# Half transmission at a parabolic barrier and at an Eckart barrier

Near a transition state, a reaction barrier is often replaced by an inverted parabola. For that shape quantum mechanics gives a simple rule: a particle whose energy equals the barrier top is transmitted with probability one half, whatever its mass and whatever the curvature. Kemble's semiclassical formula, exact for the parabola, gives this value.

The Eckart barrier, $V(x)=V_0/\cosh^2(x/a)$, has the same quadratic top but levels off to zero on both sides. Its transmission $T$ is also known exactly. The curves below are for an electron in one dimension and a model barrier with $V_0=3.40$ eV, at three values of the width parameter $a$.

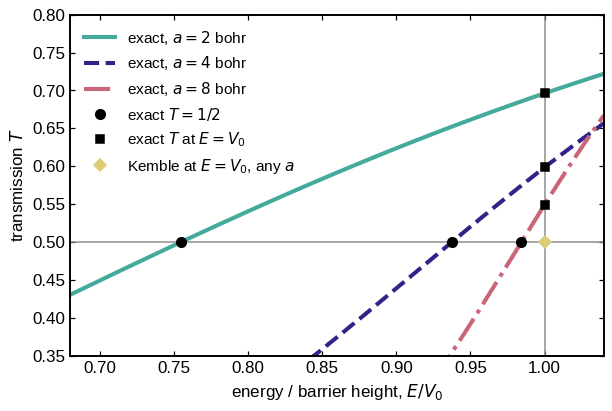

The yellow diamond is the parabola's rule. Each Eckart curve misses it in two ways: it reaches $T=1/2$ to the left of the diamond (black circles), and it passes above it at $E=V_0$ (black squares). The Eckart barrier is nowhere lower than the parabola that fits its top, yet at the top energy it transmits more.

**What changes: the energy of half transmission.** Start with the horizontal misses. The teal circle lies about 0.25 to the left of the vertical line. Move to the dashed curve, where $a$ is twice as large, and the distance shrinks to about a quarter; the next doubling does the same again. This is an inverse-square law, and the exact solution supplies its prefactor. Define

$$U=\frac{2mV_0a^2}{\hbar^2},$$

with $m$ the particle's mass. Half transmission requires $\sinh\!\big(\pi\sqrt{UE/V_0}\big)=\cosh\!\big(\pi\sqrt{U-1/4}\big)$. When both arguments are well above one, they must be nearly equal, so

$$V_0-E_{1/2}\approx\frac{V_0}{4U}=\frac{\hbar^2}{8ma^2}.$$

The barrier height has dropped out. Raising an Eckart barrier at fixed $a$ leaves the half-transmission energy the same number of millielectronvolts below the top. For the three curves $U$ is 1, 4 and 16, and even at $U=1$ the estimate is good to about 2%.

**What carries over: the steepness.** Near the top, the parabola still sets the slope of $T$ against $E/V_0$ to leading order, $\pi\sqrt U/4$, which doubles when $a$ doubles. The height of a square above the diamond is roughly this slope times the horizontal miss:

$$T(V_0)-\frac12\approx\frac{\pi\sqrt U}{4}\cdot\frac1{4U}=\frac{\pi}{16\sqrt U}.$$

So the vertical miss should only halve at each doubling of $a$, while the horizontal one falls fourfold. The three squares, measured from the diamond, follow this. The parabola's rule is thus the limit of large $U$, but the transmission at the top approaches it much more slowly than the half-transmission energy does.

**A new case: hydrogen transfer.** Plotted against $E/V_0$, the exact transmission depends on mass, height and width only through $U$. The electron curves therefore serve for other particles too. Take a proton, with 1836 electron masses, at a one-dimensional Eckart barrier with $V_0=0.47$ eV and $a=0.5$ bohr. In atomic units $V_0=0.0173$ hartree, so

$$U=2\times1836\times0.0173\times0.5^2\approx15.9.$$

That is almost the salmon curve. Its square gives the proton's transmission at the barrier top, and half transmission comes at

$$\frac{1}{8\times1836\times0.5^2}=2.7\times10^{-4}\ \text{hartree}\approx7.4\ \text{meV}$$

below the top.

Now replace the proton by a deuteron on the same barrier. The mass, and with it $U$, doubles. The 7.4 meV offset halves to 3.7 meV, while the salmon square's height above the diamond has to be divided only by $\sqrt2$, which puts the deuteron's transmission at the top near 0.535. On a parabola, both isotopes would have exactly one half there. On the Eckart barrier, a small isotope effect survives even at the top energy: the proton's transmission exceeds the deuteron's by about 0.014, roughly 30% of the proton's own excess over one half.